# Why does one hole make the $U=\infty$ Hubbard ladder ferromagnetic, but not the chain?

## Question

Take the Hubbard model with infinite on-site repulsion and one electron fewer than there are sites. Nagaoka's theorem says that the ground state is fully polarized, with energy $-z|t|$. The Hamiltonian contains no spin–spin coupling, so what selects the spin?

I would like a complete proof, with the fermion signs and the conditions on the hopping and on the lattice spelled out. In particular, how do I check the "connectivity condition" for a two-leg ladder, and what is left of the theorem on a single chain?

## Answer

A moving hole rearranges the spins. With the right sign of the hopping, a ground state must give equal amplitudes to any two spin arrangements that the hole can turn into each other by a closed walk. If the hole can reach all arrangements with the same $S^z$, the state is symmetric in all the spins and has maximal total spin. The steps below prove this and then decide the condition for both lattices.

### 1. Premises

The lattice has a finite number $L\ge2$ of sites, with one orbital each. The operator $c^\dagger_{i\tau}$ creates an electron of spin $\tau$ on site $i$. Spin is measured in units of $\hbar$, and $M$ denotes the eigenvalue of the total $S^z$.

**(P1) Hopping.** The amplitudes $t_{ij}=t_{ji}$ are real and independent of spin, with $t_{ii}=0$. A pair of sites with $t_{ij}\neq0$ is a bond, and any two sites are joined by a path of bonds.

**(P2) Infinite repulsion.** $U=\infty$ means that doubly occupied sites are excluded. With $P$ the projector on the states without double occupancy,

$$H=P\sum_{i,j,\tau}t_{ij}\,c^\dagger_{i\tau}c_{j\tau}\,P .\tag{1}$$

The sum runs over ordered pairs, so each bond appears in both directions.

**(P3) One hole.** The number of electrons is $N=L-1$.

**(P4) Sign.** All $t_{ij}\ge0$, with the plus sign written in (1). If you write the kinetic energy as $-t\sum c^\dagger c$, this condition reads $t<0$.

A fifth premise, connectivity, is stated in Section 3.

On a bipartite lattice every bond joins sublattice A to sublattice B. The substitution $c_{i\tau}\to-c_{i\tau}$ on B then reverses every $t_{ij}$ and leaves $P$ and the spin operators unchanged. On such a lattice, amplitudes that are all negative give the same energies and spins as amplitudes that are all positive.

The hopping term commutes with the total spin because it does not depend on spin. So does $P$, because spin operators do not change the occupation of a site. The eigenstates of $H$ therefore form multiplets of total spin $S$, and $H$ can be studied at fixed $M$.

### 2. A basis that fixes the fermion signs

By (P2) and (P3), one site is empty and each of the others holds one electron. A configuration $\alpha=(i,\sigma)$ consists of the hole position $i$ and the spins $\sigma_k$ on the sites $k\neq i$. There are $L\,2^{L-1}$ configurations.

To attach a state to a configuration, fill the hole with an auxiliary electron of spin $\tau$, keeping the operators in site order:

$$|\Phi\rangle=c^\dagger_{1\sigma_1}\cdots c^\dagger_{i\tau}\cdots c^\dagger_{L\sigma_L}|0\rangle .$$

Then remove that electron again:

$$|i,\sigma\rangle=c_{i\tau}|\Phi\rangle=(-1)^{i-1}\prod_{k\ne i}c^\dagger_{k\sigma_k}|0\rangle .\tag{2}$$

The product is in increasing order of $k$, and the sign comes from moving $c_{i\tau}$ past $i-1$ creation operators. The right side does not depend on $\tau$, so $\tau$ may be chosen freely in each calculation. These states form an orthonormal basis.

Now apply $H$. A hop onto an occupied site vanishes, by the Pauli principle if the spins are equal and by $P$ if they are opposite. What remains are the hops of an electron from a site $j$ into the hole at $i$. For such a hop choose $\tau=\sigma_j$, so that $|\Phi\rangle$ has spin $\tau$ on both $i$ and $j$. Since $i\ne j$,

$$c^\dagger_{i\tau}c_{j\tau}\,c_{i\tau}|\Phi\rangle=-c_{j\tau}\,c^\dagger_{i\tau}c_{i\tau}|\Phi\rangle=-c_{j\tau}|\Phi\rangle .$$

The first equality is one anticommutation. The second uses that the orbital $(i,\tau)$ is occupied in $|\Phi\rangle$.

By (2), $c_{j\tau}|\Phi\rangle$ is the basis state with the hole at $j$, the spin $\sigma_j$ on site $i$, and all other spins unchanged. Call this configuration $\alpha^j$. Then

$$H|\alpha\rangle=-\sum_j t_{ij}\,|\alpha^j\rangle ,\qquad \alpha=(i,\sigma).\tag{3}$$

Equation (3) holds for either sign of the amplitudes. Under (P4) it says that every matrix element of $H$ in this basis is non-positive.

### 3. The connectivity condition

Regard the configurations as the vertices of a graph, and link $\alpha$ to $\alpha^j$ whenever $t_{ij}\neq0$. A hop can be undone by the opposite hop, so the links have no direction. A hop conserves $M$, so each value of $M$ has its own graph. Let $g_M$ be the number of connected components of that graph.

**(P5) Connectivity.** $g_M=1$ for every $M$. In words, any two configurations with the same numbers of up and down spins can be turned into each other by moving the hole along bonds.

Premise (P1) concerns paths between sites, whereas (P5) concerns paths between configurations. Sections 4 and 5 use (P1) to (P4) and leave $g_M$ arbitrary.

### 4. The fully polarized sector

For $M=N/2$ all spins point up, and a configuration is fixed by the hole position. Equation (3) then reduces to the $L\times L$ matrix $-T$, where $T=(t_{ij})$. Every multiplet with $S=N/2$ has one member in this sector, so the energies of these multiplets are the eigenvalues of $-T$.

The matrix $T$ is real, symmetric and non-negative, and it is irreducible because the lattice is connected. By the Perron–Frobenius theorem its largest eigenvalue $\lambda$ is simple and has an eigenvector with strictly positive components:

$$\sum_j t_{ij}v_j=\lambda v_i ,\qquad v_i>0 .\tag{4}$$

Conversely, any eigenvector of $T$ with positive components belongs to $\lambda$. If it belonged to another eigenvalue it would be orthogonal to $v$, which is impossible for two positive vectors. To find $\lambda$ it is therefore enough to exhibit one positive eigenvector.

The lowest fully polarized state has energy $-\lambda$. It remains to show that no state lies lower, and to count the states that lie equally low.

### 5. The energy as a sum of squares

Since $v_i>0$, any state can be written as

$$|\Psi\rangle=\sum_{\alpha}v_i\,f_\alpha\,|\alpha\rangle ,$$

with complex numbers $f_\alpha$, where $i$ is the hole position in $\alpha$. From (3),

$$\langle\Psi|H|\Psi\rangle=-\sum_\alpha\sum_j t_{ij}\,v_iv_j\,f^*_{\alpha^j}f_\alpha .$$

Using (4) to replace $\lambda v_i$, the norm can be brought into the same form:

$$\lambda\langle\Psi|\Psi\rangle=\sum_\alpha\lambda v_i^2\,|f_\alpha|^2=\sum_\alpha\sum_j t_{ij}\,v_iv_j\,|f_\alpha|^2 .$$

Add the two expressions. Each link $\{\alpha,\beta\}$ occurs twice in the double sum, once from each end, with the same weight $t_{ij}v_iv_j$. Its two contributions combine into

$$|f_\alpha|^2-f_\beta^*f_\alpha+|f_\beta|^2-f_\alpha^*f_\beta=|f_\alpha-f_\beta|^2 .$$

Hence

$$\langle\Psi|(H+\lambda)|\Psi\rangle=\sum_{\text{links }\{\alpha,\beta\}}t_{ij}\,v_iv_j\,|f_\alpha-f_\beta|^2 ,\tag{5}$$

where each link is counted once, and $i$ and $j$ are the hole positions at its two ends.

By (P4) and (4), every weight in (5) is strictly positive. This has three consequences.

1. The right side is non-negative, so no state has an energy below $-\lambda$.
2. The right side vanishes if and only if $f_\alpha=f_\beta$ on every link, that is, if and only if $f$ is constant on each connected component. A state that attains the lower bound of the energy is a ground state, by the variational principle.
3. The constants on different components can be chosen independently, so the ground states are counted by the components.

For every $M$, therefore,

$$E_0=-\lambda ,\qquad\text{number of independent ground states}=g_M .\tag{6}$$

### 6. The total spin

Taking $f=1$ on all configurations with a given $M$ yields the ground state

$$|\Psi_M\rangle=\sum_i v_i\sum_{\sigma\text{ with }S^z=M}|i,\sigma\rangle .$$

The state $|\Psi_{N/2}\rangle$ has $M=N/2$, the largest value that $N$ electrons allow, so its spin is $S=N/2$.

Apply the lowering operator $S^-=\sum_k c^\dagger_{k\downarrow}c_{k\uparrow}$. Each of its terms is a product of two fermion operators and commutes with the creation operators of the other sites. It therefore flips one spin in (2) without producing a sign. After $r$ applications, each arrangement with $r$ down spins has been produced once for each of the $r!$ orders in which the spins can be flipped:

$$(S^-)^r|\Psi_{N/2}\rangle=r!\,|\Psi_{N/2-r}\rangle .$$

Since $S^-$ commutes with $\mathbf S^2$, all the $|\Psi_M\rangle$ belong to one multiplet with $S=N/2$. Under (P5), equation (6) leaves room for no other ground state.

> **Nagaoka's theorem.** Under (P1) to (P5), the ground state of (1) has total spin $S=(L-1)/2$ and is unique apart from its $2S+1=L$ values of $S^z$. Its energy is $-\lambda$, where $\lambda$ is the largest eigenvalue of the hopping matrix.

Suppose that the lattice is regular, meaning that every site has $z$ bonds, all with the same amplitude $t>0$. The constant vector is then a positive eigenvector of $T$ with eigenvalue $zt$, and

$$E_0=-z|t| .\tag{7}$$

On a bipartite regular lattice, (7) holds for both signs of $t$, by the substitution of Section 1.

Given (P1) to (P4), connectivity is also necessary for uniqueness. If some $g_M$ exceeds 1, equation (6) gives further ground states. Because $\lambda$ is a simple eigenvalue of $T$, the ground level contains just one multiplet with $S=N/2$, so the further multiplets have lower spin.

### 7. The sign condition cannot be dropped

Take a triangle with amplitude $t$ on all three bonds, two electrons and $M=0$. A hole that goes once around the triangle exchanges the two spins, and a second lap restores them. The six configurations thus form a single ring, and (P5) holds.

By (3), the energies are those of a six-site ring with matrix element $-t$, namely $-2t\cos(\pi m/3)$ with $m=0,\dots,5$. The triplets have the eigenvalues of $-T$, which are $-2t,\ t,\ t$. The remaining values, $2t,\ -t,\ -t$, belong to singlets.

For $t>0$ the ground state is the triplet at $-2t$, as the theorem requires. For $t<0$ it is the singlet at $-2|t|$, and the lowest triplet lies at $-|t|$.

### 8. The single chain

Take an open chain with nearest-neighbour amplitude $t>0$. Read the spins in the order of the sites, skipping the hole, and call the resulting sequence $w=w_1w_2\dots w_N$ the spin word. A configuration is specified by the hole position and the word.

A hop between sites $i$ and $i+1$ moves an electron into the adjacent empty site without taking it past another electron. The word is therefore conserved, and (3) becomes

$$H_{\text{chain}}=-T\otimes\mathbb 1 ,$$

where $T$ acts on the hole position and the identity acts on the word. Each word is a component of its own, so

$$g_M=\binom{N}{N/2-M}.$$

For $L\ge3$ this exceeds 1 in every sector with $|M|<N/2$, and (P5) fails.

The eigenvectors of $T$ follow from

$$\sin q(k-1)+\sin q(k+1)=2\cos q\,\sin qk .$$

The amplitude $\sin qk$ vanishes at $k=0$. Requiring it to vanish at $k=L+1$ as well gives $q=\pi m/(L+1)$ with $m=1,\dots,L$. The vector with $m=1$ is positive, so

$$E_0^{\text{chain}}=-2t\cos\frac{\pi}{L+1}.\tag{8}$$

This level is $2^{L-1}$-fold degenerate and contains every total spin that $N$ spins $1/2$ can form. The polarized multiplet is among the ground states, but the energy does not single it out.

If the chain is closed into a ring with $t>0$, a hop across the closing bond shifts the word cyclically by one place. The components are then the classes of words under cyclic shifts. For $L\ge5$, a word with two adjacent down spins cannot be shifted into one whose two down spins are separated on both sides by up spins. Such a ring has the energy $-2t$ given by (7), but it still violates (P5).

### 9. The two-leg ladder

Take an open ladder with $n\ge2$ rungs, so that $L=2n$ and $N=2n-1$. Call the sites of one leg $a_1,\dots,a_n$ and those of the other $b_1,\dots,b_n$. The amplitude is $t>0$ along the legs and $t_\perp>0$ on the rungs $a_kb_k$. The lattice is bipartite.

The hole can be brought to $a_1$ from any site, so it suffices to connect the configurations that have the hole at $a_1$. Number the occupied positions $b_1,a_2,b_2,a_3,\dots,a_n,b_n$ as $1,2,\dots,N$ in that order.

A closed walk of the hole from $a_1$ permutes the contents of these positions. Walks can be joined and reversed, so the permutations obtained form a group $G$.

**Step 1: each plaquette gives a three-cycle.** Move the hole along its leg from $a_1$ to $a_k$, with $k\le n-1$. This leaves the electrons on $b_k$, $b_{k+1}$ and $a_{k+1}$ in place. Next take the hole around the plaquette,

$$a_k\to b_k\to b_{k+1}\to a_{k+1}\to a_k .$$

The electron from $b_k$ ends on $a_{k+1}$, the one from $a_{k+1}$ ends on $b_{k+1}$, and the one from $b_{k+1}$ ends on $b_k$. Finally, move the hole back along its leg to $a_1$, which restores the electrons displaced on the way out. The net result is the cycle

$$\gamma_k=(2k-1,\ 2k,\ 2k+1),\qquad k=1,\dots,n-1 .$$

**Step 2: these cycles generate all even permutations.** Let $\mathcal A_m$ be the group of even permutations of the first $m$ positions. The cycle $\gamma_1$ generates $\mathcal A_3$.

Suppose that $G$ contains $\mathcal A_m$ for some $m=2k-1$ with $3\le m<N$. For each $x\le m$ there is a $\rho\in\mathcal A_m$ that sends $m$ to $x$, and it leaves $m+1$ and $m+2$ fixed. Then $G$ contains

$$\rho\,\gamma_k\,\rho^{-1}=(x,\ m+1,\ m+2),\qquad x=1,\dots,m .$$

By a standard theorem on permutations, the three-cycles with two given entries and an arbitrary third entry generate the alternating group. So $G$ contains $\mathcal A_{m+2}$, and by induction it contains $\mathcal A_N$.

**Step 3: even permutations suffice.** Two spin arrangements with the same $M$ are related by some permutation. Since $N\ge3$ and a spin takes two values, the first arrangement has two positions with equal spins. If the permutation is odd, precede it by the exchange of these two positions. This does not alter the arrangement, and it makes the permutation even.

Thus (P5) holds for every $n\ge2$, and the ground state of the ladder is the single multiplet with $S=(L-1)/2$.

For the energy, take $v=\sin[\pi k/(n+1)]$ on both $a_k$ and $b_k$. This vector is positive. By the sine identity of Section 8, the legs contribute $2t\cos[\pi/(n+1)]$ to its eigenvalue, and the rungs contribute $t_\perp$. Hence

$$E_0^{\text{ladder}}=-t_\perp-2t\cos\frac{\pi}{n+1}.\tag{9}$$

Closing both legs into rings, for $n\ge3$, adds links to the configuration graph and so preserves (P5). With $t_\perp=t$ the closed ladder is regular with $z=3$, and (7) gives $E_0=-3t$. The open ladder has end sites with two bonds, and its energy (9) tends to this value as $n\to\infty$.

The lowest levels with $S=3/2$ and $S=1/2$ cross exactly at the open chain in the figure, which follows three electrons on four sites as the ends of a chain with fixed $t>0$ are joined by a bond $t'$. For $t'>0$ the sites form a ladder with $n=2$ that satisfies both (P4) and (P5), and the fully polarized multiplet lies lowest. At $t'=0$ connectivity fails and the two spins are degenerate, while for $t'<0$ the sign condition fails and $S=1/2$ lies lowest.

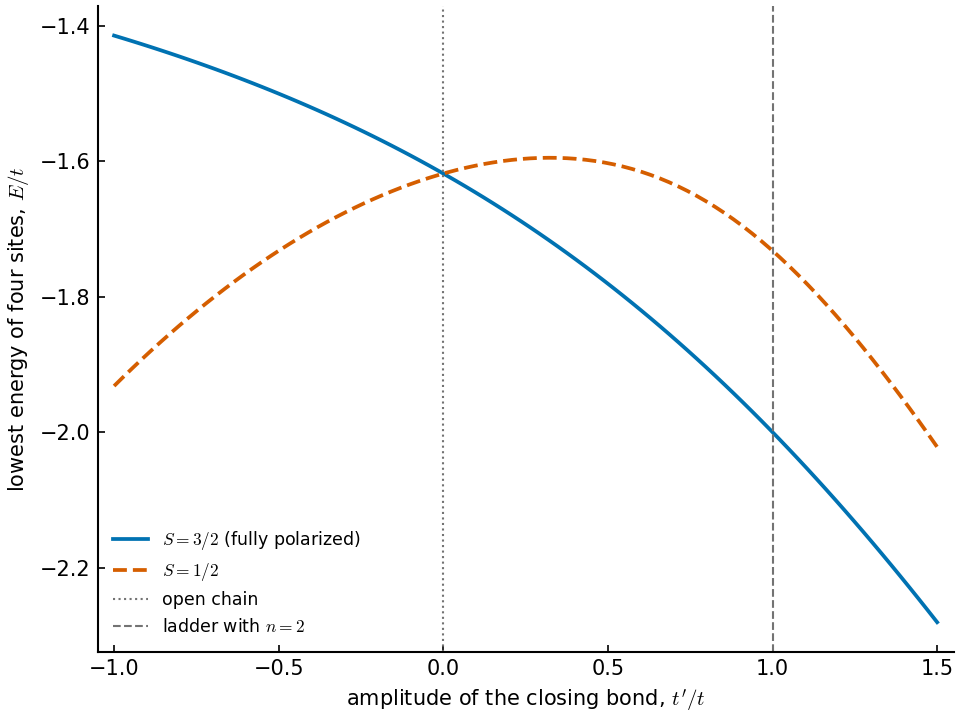

### 10. Numerical illustration: six sites

Consider a model array of six semiconductor quantum dots holding five electrons, each dot being one site of (1). Every bond has the same assumed amplitude $t$ = 0.5 meV, and the numbers below are those of this model.

The chain has the bonds 1–2, 2–3, 3–4, 4–5 and 5–6. Adding the two bonds 1–4 and 3–6 turns it into a ladder with $n=3$, whose rungs are 1–2, 3–4 and 5–6 and whose legs are 1–4–5 and 2–3–6.

In the spin-word notation, each added bond carries an electron past two others. Moving the hole from 1 to 4 applies the operator $C_1$ to the word, and moving it from 3 to 6 applies $C_2$:

$$C_1:\ w_1w_2w_3w_4w_5\mapsto w_3w_1w_2w_4w_5 ,$$

$$C_2:\ w_1w_2w_3w_4w_5\mapsto w_1w_2w_5w_3w_4 .$$

Equation (3) then gives

$$H_{\text{ladder}}=H_{\text{chain}}-t\,\big(|4\rangle\langle1|\otimes C_1+|6\rangle\langle3|\otimes C_2+\text{h.c.}\big).$$

Every multiplet has one member with $M=1/2$. That sector has two down spins and dimension $6\binom52$, which is 60. Diagonalizing both Hamiltonians in it gives the lowest energy for each total spin:

| Total spin | Chain (meV) | Ladder (meV) |
|---|---|---|
| $S=5/2$ | -0.9010 | -1.2071 |
| $S=3/2$ | -0.9010 | -1.1815 |
| $S=1/2$ | -0.9010 | -1.1551 |

For the chain, all three entries equal $-2t\cos(\pi/7)$, as (8) requires. The ground level holds 32 states: one multiplet with $S=5/2$, four with $S=3/2$ and five with $S=1/2$.

For the ladder, the $S=5/2$ entry equals $-(1+\sqrt2)\,t$, as (9) requires, and the ground level consists of the six states of that multiplet. The first excited level has lower spin and lies 0.0256 meV higher, which is 0.0511 in units of $t$.

In the zero-temperature limit, the thermal average weights all states of the ground level equally. On the chain the five spins are then uncorrelated, so $\langle\mathbf S^2\rangle=3N/4=15/4$. On the ladder they form the maximal spin, so $\langle\mathbf S^2\rangle=\frac N2\left(\frac N2+1\right)=35/4$.